# Logistic acid amplification and deprotection during post-exposure bake

## Premises and notation

Consider a small volume element of a chemically amplified resist during post-exposure bake. It contains three reacting species:

- acid, at number density $H(t)$;
- an acid amplifier, at number density $A(t)$, which is a compound that decomposes under acid catalysis and releases a further acid molecule;
- protected sites on the polymer, at number density $M(t)$.

The protected fraction is $m=M(t)/M(0)$, so $m=1$ at the start and the deprotected fraction is $1-m$. The derivation rests on five premises.

1. **Initial state.** Exposure is complete before the bake begins at $t=0$. It leaves an acid density $H_0>0$ and an amplifier density $A_0>0$.
2. **Uniform, isothermal element.** Densities are continuous variables and are uniform within the element. Its volume and temperature are constant, and no species crosses its boundary.
3. **Amplification.** The reaction $\mathrm{A}+\mathrm{H}\rightarrow 2\,\mathrm{H}+\text{inert products}$ proceeds at the rate $kHA$ per unit volume. The released acid has the same catalytic activity as the photogenerated acid.
4. **Deprotection.** The reaction $\mathrm{M}+\mathrm{H}\rightarrow\text{deprotected site}+\mathrm{H}$ proceeds at the rate $k_dHM$ per unit volume and returns the acid that catalyses it.
5. **No other reactions.** There is no base quencher, no acid loss, and no uncatalysed decomposition of the amplifier or of the protected sites.

The rate constants $k$ and $k_d$ are positive, have the dimension of volume per time, and do not depend on the extent of reaction. Their ratio is written

$$\varepsilon=\frac{k}{k_d}.$$

Steps 1 to 5 hold under these premises for any $\varepsilon$. Step 6 adds the condition $\varepsilon\ll1$.

## Step 1. Rate equations and the conserved sum

Each amplification event removes one amplifier molecule and adds one acid molecule. Each deprotection event removes one protected site and leaves the acid count unchanged. The rate equations are therefore

$$\frac{dH}{dt}=kHA,\qquad \frac{dA}{dt}=-kHA,\qquad \frac{dm}{dt}=-k_dHm. \tag{1}$$

Adding the first two gives $d(H+A)/dt=0$, so the sum keeps its initial value:

$$H+A=S,\qquad S\equiv A_0+H_0. \tag{2}$$

Substituting $A=S-H$ into the first rate equation gives the logistic equation

$$\frac{dH}{dt}=kH(S-H). \tag{3}$$

The protected fraction does not appear in it. We can thus solve for the acid first and then use the result to find $m$.

## Step 2. The acid density

The constants $H=0$ and $H=S$ both solve Eq. (3). Its right-hand side is smooth, so by the uniqueness theorem for ordinary differential equations no other solution can cross them. Since $0<H_0<S$, the acid density stays between these two values, and we may divide by $H(S-H)$.

Separating the variables and using partial fractions gives

$$\frac{dH}{H(S-H)}=\frac1S\left(\frac1H+\frac1{S-H}\right)dH=k\,dt.$$

Integrate from $H_0$ at time zero to $H$ at time $t$, noting that $S-H_0=A_0$:

$$\ln\frac{H}{S-H}-\ln\frac{H_0}{A_0}=kSt.$$

Exponentiating shows that the ratio of acid to amplifier grows exponentially:

$$\frac{H}{S-H}=\frac{H_0}{A_0}\,e^{kSt}. \tag{4}$$

Multiplying out and collecting the terms in $H$ gives the acid density,

$$\boxed{H(t)=\frac{H_0S\,e^{kSt}}{A_0+H_0e^{kSt}}=\frac{H_0S}{H_0+A_0e^{-kSt}}} \tag{5}$$

and Eq. (2) then gives the remaining amplifier,

$$A(t)=\frac{A_0S}{A_0+H_0e^{kSt}}. \tag{6}$$

The acid rises from $H_0$ towards $S$. Its production rate $kH(S-H)$ is greatest at $H=S/2$. If $A_0>H_0$, this point of inflection is reached at a positive time, found by setting the left side of Eq. (4) to one:

$$t_{1/2}=\frac{1}{kS}\ln\frac{A_0}{H_0}. \tag{7}$$

## Step 3. The protected fraction

The third rate equation can be written $d\ln m/dt=-k_dH$. With $m(0)=1$ it integrates to

$$m=e^{-k_dQ},\qquad Q(t)\equiv\int_0^tH(t')\,dt'. \tag{8}$$

Deprotection thus depends on the acid history through its time integral $Q$. To evaluate it, let $D(t)=A_0+H_0e^{kSt}$. Then $dD/dt=kSH_0e^{kSt}$, which is $k$ times the numerator of the first form in Eq. (5). Hence

$$H=\frac1k\,\frac{d\ln D}{dt}.$$

Since $D(0)=S$,

$$Q=\frac1k\ln\frac{A_0+H_0e^{kSt}}{S}. \tag{9}$$

Inserting this into Eq. (8) gives the protected fraction:

$$\boxed{m(t)=\left[\frac{S}{A_0+H_0e^{kSt}}\right]^{k_d/k}} \tag{10}$$

## Step 4. Two consequences

**Comparison with a resist without amplifier.** Using $A_0=S-H_0$, rewrite Eq. (10) as

$$-\ln m=\frac{\ln(1+z)}{\varepsilon},\qquad z\equiv\frac{H_0}{S}\left(e^{kSt}-1\right). \tag{11}$$

As $k\to0$ at fixed time, $\ln(1+z)=kH_0t+O(k^2)$, and $m$ tends to

$$m_0(t)=e^{-k_dH_0t}. \tag{12}$$

This is first-order deprotection at constant acid density, and it serves as the reference below. For $k>0$ and $t>0$ we have $H>H_0$, so $Q>H_0t$ and $m<m_0$.

**Amplifier used for a given deprotection.** The bracket in Eq. (10) equals $A/A_0$ by Eq. (6). Time can therefore be eliminated:

$$A=A_0\,m^{\varepsilon},\qquad H=H_0+A_0\left(1-m^{\varepsilon}\right). \tag{13}$$

At a given protected fraction, the share of amplifier consumed is $1-m^{\varepsilon}$, whatever the initial acid density.

## Step 5. Reaching a deprotection threshold

By convention, let the element count as switched for development once $m$ has fallen to a chosen value $m_*$ between zero and one. Define

$$L=-\ln m_*,\qquad x=\varepsilon L.$$

By Eq. (11), the threshold is reached when $z=e^x-1$, that is, when

$$\frac{H_0}{S}\left(e^{kSt}-1\right)=e^x-1. \tag{14}$$

**At fixed initial acid**, solving for the time gives

$$t_*=\frac1{kS}\ln\left[1+\frac{S}{H_0}\left(e^x-1\right)\right]. \tag{15}$$

The corresponding time without amplifier follows from Eq. (12) and is $t_0=L/(k_dH_0)$.

**At fixed bake time** $t_b$, Eq. (14) determines the initial acid density needed, with $S=A_0+H_0$ depending on the unknown. Both $H_0/S$ and $e^{kSt_b}-1$ increase with $H_0$, and their product runs from zero to infinity. There is therefore a single root, which we call $H_c$. Without amplifier the requirement is $H_{c0}=L/(k_dt_b)$.

## Step 6. The slow amplifier

Now take $k\ll k_d$, with a threshold such that $x=\varepsilon L\ll1$. By Eq. (13), the share of amplifier consumed at threshold is $1-e^{-x}$, which is less than $x$. The polymer therefore reaches its threshold while most of the amplifier is still intact.

Up to the threshold, $z\le e^x-1$ is small. Replacing $\ln(1+z)$ by $z$ in Eq. (11) gives the slow-amplifier form

$$m_s(t)=\exp\left[-\frac{k_dH_0}{kS}\left(e^{kSt}-1\right)\right]. \tag{16}$$

Its error follows from Eq. (11). Put $y=-\varepsilon\ln m$, so that $z=e^y-1$. Then

$$\frac{\ln m_s}{\ln m}=\frac{z}{\ln(1+z)}=\varphi(y),\qquad \varphi(y)\equiv\frac{e^y-1}{y}=1+\frac y2+\frac{y^2}{6}+\dots \tag{17}$$

All terms of the series are positive, so $\varphi$ increases with $y$. Up to the threshold $y\le x$, and the relative error in $\ln m$ is at most $\varphi(x)-1$, which is $x/2$ to leading order.

To find the bake time saved, introduce the gain parameter

$$G=kSt_0=\varepsilon L\,\frac{S}{H_0}. \tag{18}$$

It is the unamplified threshold time measured in units of the growth time $1/(kS)$. Dividing Eq. (15) by $t_0$ gives

$$\frac{t_*}{t_0}=\frac{\ln\left[1+G\varphi(x)\right]}{G}.$$

Because $\varphi\ge1$, the logarithm is at least $\ln(1+G)$. By Bernoulli's inequality, $1+G\varphi\le(1+G)^{\varphi}$, so it is at most $\varphi\ln(1+G)$. Together these give

$$\frac{\ln(1+G)}{G}\;\le\;\frac{t_*}{t_0}\;\le\;\varphi(x)\,\frac{\ln(1+G)}{G}. \tag{19}$$

The bounds merge as $x\to0$, leaving the threshold time of Eq. (16), $t_s=t_0\ln(1+G)/G$.

For a slow amplifier, the ratio $t_*/t_0$ is thus set by $G$ to within a relative error of at most $\varphi(x)-1$. If $G\ll1$, the inequality $\ln(1+G)\ge G-G^2/2$ shows that the fractional saving $1-t_*/t_0$ is at most $G/2$. If $G\gg1$, the upper bound in Eq. (19) shows that $t_*\ll t_0$. Since $G$ contains the factor $S/H_0$, a large reserve of amplifier relative to the initial acid can compensate for a small $k/k_d$.

## Numerical illustration

Take a model resist with the following assumed parameters. All results below belong to this model.

| Assumed parameter | Value |
|---|---|
| Deprotection constant $k_d$ | 5 nm³/s |
| Amplification constant $k$ | 0.1 nm³/s |
| Initial amplifier density $A_0$ | 0.3 nm⁻³ |
| Initial acid density $H_0$ | 0.001 nm⁻³ |
| Threshold protected fraction $m_*$ | 0.4 |

These give $\varepsilon$ = 0.020, $S$ = 0.301 nm⁻³ and a growth time $1/(kS)$ of 33.2 s. Equations (5), (6), (10) and (12) give the course of the bake:

| Time (s) | $H/H_0$ | $A/A_0$ | $m$, with amplifier | $m_0$, without |
|---|---|---|---|---|
| 30 | 2.46 | 0.995 | 0.784 | 0.861 |
| 60 | 5.98 | 0.983 | 0.433 | 0.741 |
| 90 | 14.3 | 0.956 | 0.103 | 0.638 |
| 120 | 33.1 | 0.893 | 0.00350 | 0.549 |

**Time to threshold.** Here $L$ = 0.916, $x$ = 0.0183 and $G$ = 5.52. Equation (15) gives $t_*$ = 62.5 s, against $t_0$ = 183 s without amplifier. The slow-amplifier estimate is $t_s$ = 62.3 s. The time $t_*$ exceeds it by 0.41 %, within the bound of 0.92 % set by Eq. (19).

How much sooner does the amplifier bring the resist to its threshold? The plot follows the protected fraction through the bake for the assumed parameters, with $\varepsilon$ = 0.020: the curves with and without amplifier, Eqs. (10) and (12), start with the same slope, but the first falls to $m_*$ = 0.4 at 62.5 s and the second only at 183 s. The slow-amplifier form $m_s$ of Eq. (16) lies almost on top of the exact curve throughout.

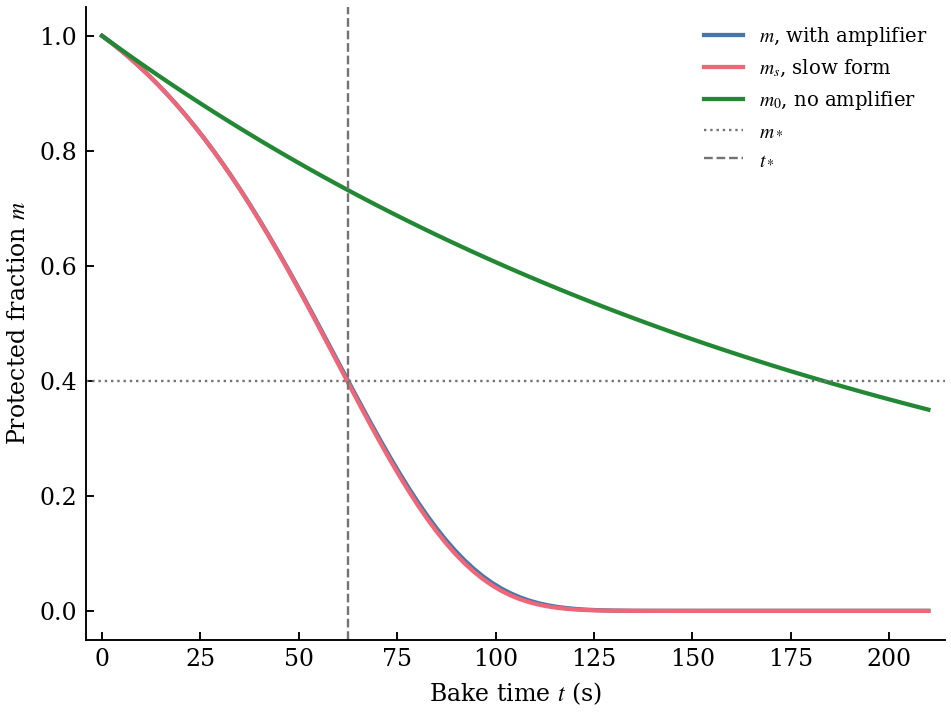

**State at threshold.** By Eq. (13), 1.82 % of the amplifier has decomposed. This small share raises the acid density to 6.45 times its initial value. The inflection of the logistic curve comes later, at $t_{1/2}$ = 189 s, so the threshold is crossed while acid production is still accelerating.

**Acid needed for a fixed bake.** For a bake of 60 s, the root of Eq. (14) is $H_c$ = 0.00109 nm⁻³, whereas the resist without amplifier needs $H_{c0}$ = 0.00305 nm⁻³. An amplifier whose rate constant is 50 times smaller than that of deprotection thus lowers the acid density that exposure must supply by a factor of 2.79.